\section*{Random sequential adsorption: the R\'enyi constant and the Feder law}

\textbf{Conventions.} Particles arrive one at a time at random positions, uniform in space and Poissonian in time. An arrival that would overlap an adsorbed particle is rejected. An accepted particle neither moves nor desorbs. The surface is empty at the start. The coverage $\theta$ is the covered fraction of the surface. In Problems 1--5 the surface is a line and the particles are rods. Lengths are in units of the rod length $a$, and $t=kaT$, where $T$ is time and $k$ is the number of arrivals per length and time.

\subsection*{Problem 1. Rate equation for gaps}
Let $G(x,t)\,dx$ be the number of gaps with length between $x$ and $x+dx$, per unit length of line. Find the equations for $G$ and $\theta$, and check the balance of length.

\textbf{Solution.} In a gap of length $x\ge1$ the left end of a new rod can lie on a stretch of length $x-1$. The gap is therefore destroyed at rate $x-1$. A rod landing in a gap of length $y$ leaves two gaps whose lengths add up to $y-1$. A gap of length $x$ can arise on the left or on the right, which gives a factor 2:
\begin{equation}
\frac{\partial G}{\partial t}=-(x-1)\,G(x,t)+2\int_{x+1}^{\infty}G(y,t)\,dy ,\qquad x\ge 1 .
\label{gap}
\end{equation}
For $0\le x<1$ no rod fits, and the loss term is absent:
\begin{equation}
\frac{\partial G}{\partial t}=2\int_{x+1}^{\infty}G(y,t)\,dy ,\qquad 0\le x<1 .
\label{small}
\end{equation}
Each accepted rod covers unit length, so
\begin{equation}
\frac{d\theta}{dt}=\int_1^\infty (x-1)\,G(x,t)\,dx .
\label{cov}
\end{equation}
Balance of length: multiply (\ref{gap}) and (\ref{small}) by $x$, integrate over all $x$ and exchange the order of integration in the gain term:
\begin{equation}
\frac{d}{dt}\int_0^\infty xG\,dx=\int_1^\infty\left[-y(y-1)+(y-1)^2\right]G\,dy=-\int_1^\infty (y-1)\,G\,dy=-\frac{d\theta}{dt}.
\end{equation}
The empty length falls by what the rods cover.

\subsection*{Problem 2. Coverage as a function of time}
Solve (\ref{gap}) for an initially empty line and find $\theta(t)$.

\textbf{Solution.} The loss rate is linear in $x$, which suggests
\begin{equation}
G(x,t)=F(t)\,e^{-(x-1)t},\qquad x\ge1 .
\label{ansatz}
\end{equation}
The gain term becomes $2F e^{-xt}/t$. The terms in $(x-1)$ cancel, and what remains does not contain $x$:
\begin{equation}
\frac{F'}{F}=\frac{2e^{-t}}{t}=\frac{2}{t}-\frac{2(1-e^{-t})}{t}.
\end{equation}
Integration gives
\begin{equation}
F(t)=C\,t^2\,e^{-2E(t)},\qquad E(t)=\int_0^t\frac{1-e^{-u}}{u}\,du .
\end{equation}
The constant follows from the start: the total gap length per unit length must tend to 1 as $t\to0$. Gaps with $x\ge1$ contribute
\begin{equation}
\int_1^\infty xG\,dx=F\left(\frac1{t^2}+\frac1t\right)\to C .
\end{equation}
For $x<1$, (\ref{small}) gives $\partial G/\partial t=2Fe^{-xt}/t\le 2Ct$, hence $G\le Ct^2\to0$. Therefore $C=1$. Inserting (\ref{ansatz}) in (\ref{cov}) gives $d\theta/dt=F/t^2$, and with $\theta(0)=0$
\begin{equation}
\theta(t)=\int_0^t \exp\left[-2\int_0^s\frac{1-e^{-u}}{u}\,du\right]ds .
\label{theta}
\end{equation}

\subsection*{Problem 3. R\'enyi constant and approach to jamming}
Evaluate $\theta_R=\theta(\infty)$ and find the leading form of $\theta_R-\theta(t)$ at large $t$.

\textbf{Solution.} With $E_1(t)=\int_t^\infty e^{-u}u^{-1}du$ and Euler's constant $\gamma$, the inner integral is
\begin{equation}
E(t)=\ln t+\gamma+E_1(t).
\end{equation}
The integrand of (\ref{theta}) is then $e^{-2\gamma}s^{-2}e^{-2E_1(s)}$. It is finite at $s=0$ and falls as $s^{-2}$, so the integral converges. Numerical integration gives the R\'enyi constant
\begin{equation}
\theta_R=0.7476.
\end{equation}
The remainder is
\begin{equation}
\theta_R-\theta(t)=e^{-2\gamma}\int_t^\infty \frac{e^{-2E_1(s)}}{s^2}\,ds .
\end{equation}
$E_1$ is positive and decreasing, so for $s\ge t$ the exponential lies between $e^{-2E_1(t)}$ and 1:
\begin{equation}
\frac{e^{-2\gamma}}{t}\,e^{-2E_1(t)}\le\theta_R-\theta(t)\le\frac{e^{-2\gamma}}{t}.
\label{bounds}
\end{equation}
Since $E_1(t)\to0$,
\begin{equation}
\theta_R-\theta(t)\simeq\frac{e^{-2\gamma}}{t},\qquad e^{-2\gamma}=0.3152.
\label{tail}
\end{equation}
At $t=2$ the remainder is 0.1541, between the bounds 0.1429 and 0.1576.

The enclosure (\ref{bounds}) of the remainder $\theta_R-\theta(t)$ is plotted against $t$ for rods on an initially empty line, with both axes logarithmic. At early times the upper bound, which is also the leading form (\ref{tail}), lies well above the remainder. As $t$ grows the two bounds close on the remainder, and all three curves merge into the straight line of the $1/t$ law.

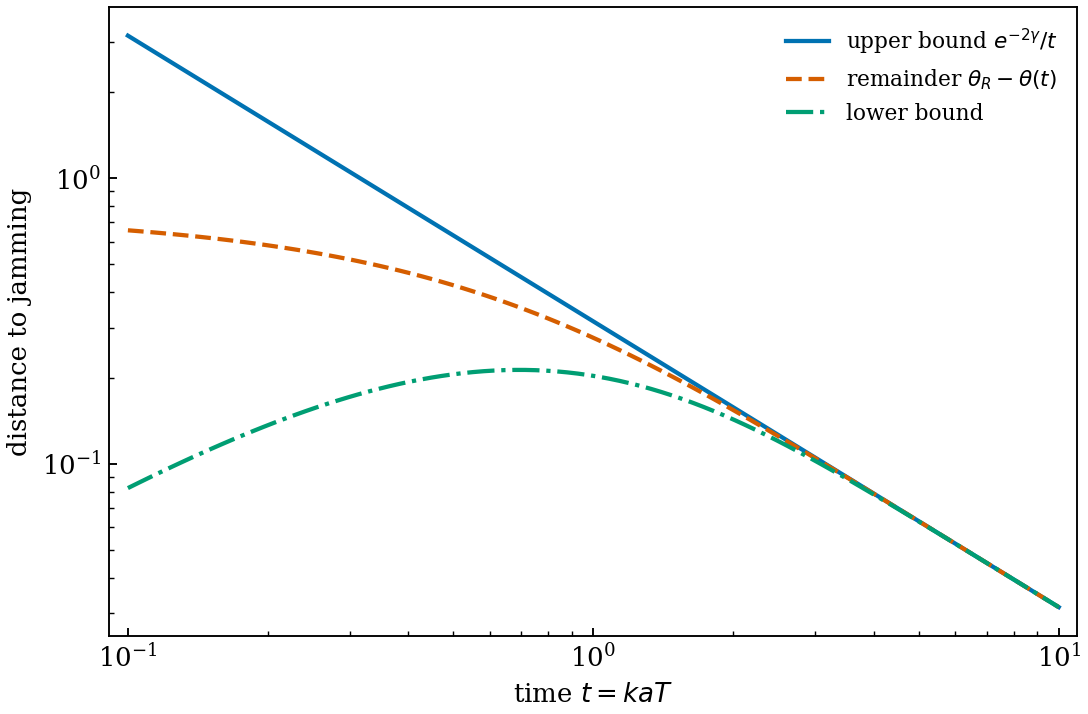

\subsection*{Problem 4. A check from short segments}
Let $M(x)$ be the mean number of rods on a jammed segment of length $x$ with hard ends. Find $M(5)$ and use it to estimate $\theta_R$.

\textbf{Solution.} The first rod splits the segment into two independent ones, of lengths $y$ and $x-1-y$, with $y$ uniform on $[0,x-1]$. Hence $M=0$ for $x<1$ and
\begin{equation}
M(x)=1+\frac{2}{x-1}\int_0^{x-1}M(y)\,dy ,\qquad x>1 .
\label{rec}
\end{equation}
Step by step:
\begin{equation}
M(x)=\begin{cases}
1, & 1<x<2,\\[2pt]
3-\dfrac{2}{x-1}, & 2\le x\le3,\\[6pt]
1+\dfrac{2}{x-1}\left[3x-8-2\ln(x-2)\right], & 3\le x\le4 .
\end{cases}
\end{equation}
The integrals of $M$ over $[1,2]$ and $[2,3]$ are $1$ and $3-2\ln2$, so
\begin{equation}
M(5)=1+\frac12\left[4-2\ln2+\int_3^4M(y)\,dy\right]=3.485.
\end{equation}
The linear function $C(x+1)-1$ satisfies the integral relation in (\ref{rec}) for every $C$, and its slope $C$ is a coverage per length. Matching it to $M(5)$ gives the estimate
\begin{equation}
C=\frac{M(5)+1}{6}=0.7475.
\end{equation}
This agrees with $\theta_R$ to within one part in a thousand. The route uses neither the gap density nor time.

\subsection*{Problem 5. Which gaps make the tail?}
Derive (\ref{tail}) again by counting the gaps that can still take a rod.

\textbf{Solution.} Write $x=1+h$. The left end of a new rod has a target of length $h$. By (\ref{ansatz}) the density of targets is $F(t)e^{-ht}$, and $F\to e^{-2\gamma}$. If $h<1$, the target takes one rod, because the empty length left over is $h<1$. The density of these targets is
\begin{equation}
\int_0^1F e^{-ht}\,dh=F\,\frac{1-e^{-t}}{t}\simeq\frac{e^{-2\gamma}}{t}.
\end{equation}
The gaps with $h\ge1$ have total length
\begin{equation}
F\int_1^\infty(1+h)\,e^{-ht}\,dh=F e^{-t}\left(\frac2t+\frac1{t^2}\right),
\end{equation}
which bounds the coverage they can still add and falls exponentially. The tail thus consists of small targets, one rod each. Two facts fix its form: the density of target sizes has a finite, nonzero limit at $h\to0$, and a target of size $h$ is hit at rate $h$.

\subsection*{Problem 6. A small target in the plane}
Discs of radius $r$ adsorb on a plane. A new centre must keep the distance $\sigma=2r$ from each adsorbed centre. Three adsorbed centres lie at distance $\sigma+h$ from a point $O$ inside their triangle, with $0<h\ll\sigma$ and no other disc near enough to matter. Find the area of the target around $O$.

\textbf{Solution.} The target lies outside three circles of radius $\sigma$, each at distance $h$ from $O$. For a fixed shape the target has a diameter of order $h$. Over this length a circle departs from its tangent by order $h^2/\sigma$, which changes the area by order $h^3/\sigma$. To leading order the target is the triangle of the three tangents, with an incircle of radius $h$.

Let $\varphi_1,\varphi_2,\varphi_3$ be the angles at $O$ between the directions to neighbouring centres. They add up to $2\pi$, and each is less than $\pi$. The triangle splits into three kites, each made of two right triangles with legs $h$ and $h\tan(\varphi_i/2)$:
\begin{equation}
A\simeq g\,h^2,\qquad g=\sum_{i=1}^3\tan\frac{\varphi_i}{2}\ \ge\ 3\tan\frac{\pi}{3}=3\sqrt3 .
\label{area}
\end{equation}
The inequality is Jensen's, as the tangent is convex on $(0,\pi/2)$.

\emph{Check for the regular case.} The centres form an equilateral triangle of side $L=\sqrt3(\sigma+h)$. From its area subtract three sectors of angle $\pi/3$ and add back three half lenses, which were subtracted twice. For $L\le2\sigma$,
\begin{equation}
A=\frac{\sqrt3}{4}L^2-\frac{\pi\sigma^2}{2}+\frac32\left[2\sigma^2\arccos\frac{L}{2\sigma}-\frac L2\sqrt{4\sigma^2-L^2}\right].
\end{equation}
At $L=\sqrt3\,\sigma$ both $A$ and $dA/dL=\frac{\sqrt3}{2}L-\frac32\sqrt{4\sigma^2-L^2}$ vanish, and $d^2A/dL^2=2\sqrt3$. Hence $A\simeq\sqrt3\,(\sqrt3\,h)^2=3\sqrt3\,h^2$, as in (\ref{area}).

\subsection*{Problem 7. Feder law in $d$ dimensions}
Equal spheres adsorb in $d$ dimensions with $k$ arrivals per volume and time. From here on $t$ is time. Find how $\theta$ approaches its jamming value $\theta_J$.

\textbf{Solution.} Premises, for times after some $t_0$:
\begin{itemize}
\item The remaining targets are isolated, and each takes one sphere.
\item A target of linear size $h\le h_m$ and shape $s$ has volume $v=g(s)h^d(1+\epsilon)$, with $\epsilon\to0$ as $h\to0$ and $\epsilon\ge-\frac12$.
\item At $t_0$ the density of targets in $h$ and $s$ is $n(h,s)$, with a finite limit $n(0,s)$ that is nonzero for some range of shapes. It is bounded by a function $m(s)$ for which $\int m\,g^{-1/d}ds$ is finite.
\end{itemize}
A target survives with probability $e^{-kv(t-t_0)}$. The number of spheres still to come, per volume, is
\begin{equation}
\Delta\rho(t)=\int ds\int_0^{h_m}dh\;n(h,s)\,e^{-kv(t-t_0)} .
\end{equation}
Set $h=w\,[k(t-t_0)]^{-1/d}$. At fixed $w$, $h\to0$ as $t\to\infty$, so $n\to n(0,s)$ and $\epsilon\to0$. The bounds permit the limit under the integral (dominated convergence). With
\begin{equation}
\int_0^\infty e^{-gw^d}dw=\Gamma\!\left(1+\frac1d\right)g^{-1/d}
\end{equation}
and the volume $V$ of one sphere,
\begin{equation}
\theta_J-\theta(t)\simeq V\,\Gamma\!\left(1+\frac1d\right)(kt)^{-1/d}\int n(0,s)\,g(s)^{-1/d}\,ds\ \propto\ t^{-1/d}.
\label{feder}
\end{equation}
The shift $t_0$ drops out because $(t-t_0)/t\to1$. For $d=1$ in rod units, $V=g=k=1$ and $n(0)=e^{-2\gamma}$, which returns (\ref{tail}). For discs, $d=2$ and
\begin{equation}
\theta_J-\theta(t)\simeq K\,t^{-1/2}.
\label{disc}
\end{equation}

\subsection*{Problem 8. Silica spheres on an alumina-coated wafer}
Model: equal silica spheres of radius $r=100$ nm arrive on a flat alumina coating at $J=$ 10⁸ per cm$^2$ and second. They obey the rules stated at the start. The jamming coverage of discs is an assumed parameter, $\theta_J=0.547$. A made-up reading gives $\theta_1=0.524$ at $t_1=3600$ s.

(a) Which $d$ applies, and how many spheres per area does the jammed layer hold? (b) Are the targets left at $t_1$ small? (c) Predict $\theta$ at $t_2=14400$ s and the time at which $\theta=0.99\,\theta_J$. (d) What fraction of arrivals sticks at $t_1$? (e) A second made-up reading gives $\theta_2=0.535$ at $t_2$. Extrapolate to jamming without using the assumed $\theta_J$.

\textbf{Solution.} (a) All adsorbed centres lie at height $r$ above the coating. Two spheres do not overlap if their centres are at least $2r$ apart in the plane. This is the disc problem, so $d=2$, $k=J$ and $\theta=\pi r^2\rho$, with $\rho$ the number of spheres per area. The jammed layer holds
\begin{equation}
\rho_J=\frac{\theta_J}{\pi r^2},
\end{equation}
which is 1.74 × 10⁹ per cm$^2$.

(b) By (\ref{area}) a regular target survives to $t_1$ with probability $\exp(-3\sqrt3\,h^2Jt_1)$. This equals $1/e$ at
\begin{equation}
h_*=\left(3\sqrt3\,Jt_1\right)^{-1/2},
\end{equation}
that is, 7.31 nm, or 0.0366 of the sphere diameter. The side of this target, $2\sqrt3\,h_*$, is 25.3 nm. It is shorter than the diameter, so two new centres do not fit and the target takes one sphere.

(c) Apply (\ref{disc}) from $t_1$ on. The reading fixes $K=(\theta_J-\theta_1)\sqrt{t_1}$, so
\begin{equation}
\theta(t_2)=\theta_J-(\theta_J-\theta_1)\sqrt{\frac{t_1}{t_2}}=0.5355.
\end{equation}
With $f=0.99$, the coverage $f\theta_J$ is reached at
\begin{equation}
t_f=t_1\left[\frac{\theta_J-\theta_1}{(1-f)\,\theta_J}\right]^2=17.7\;t_1 ,
\end{equation}
which is 6.36 × 10⁴ s. Each further halving of the distance to jamming multiplies the time by 4. The $1/t$ law of the line would multiply it by 2.

(d) Differentiating (\ref{disc}) gives $d\theta/dt=(\theta_J-\theta)/(2t)$. If every arrival stuck, the coverage would grow at rate $\pi r^2J$. The sticking fraction is the ratio:
\begin{equation}
\Phi(t_1)=\frac{\theta_J-\theta_1}{2\pi r^2Jt_1}.
\end{equation}
Its inverse is 9830, the mean number of arrivals per adsorbed sphere at $t_1$.

(e) Write (\ref{disc}) for both readings and eliminate $K$:
\begin{equation}
\theta_J=\frac{\theta_2\sqrt{t_2}-\theta_1\sqrt{t_1}}{\sqrt{t_2}-\sqrt{t_1}}=0.5460.
\end{equation}
This lies within one percent of the assumed value. The law of the line, applied to the same readings, gives
\begin{equation}
\frac{\theta_2t_2-\theta_1t_1}{t_2-t_1}=0.5387,
\end{equation}
which is lower: a $1/t$ extrapolation leaves out part of the slow filling that the $t^{-1/2}$ law assigns to the plane.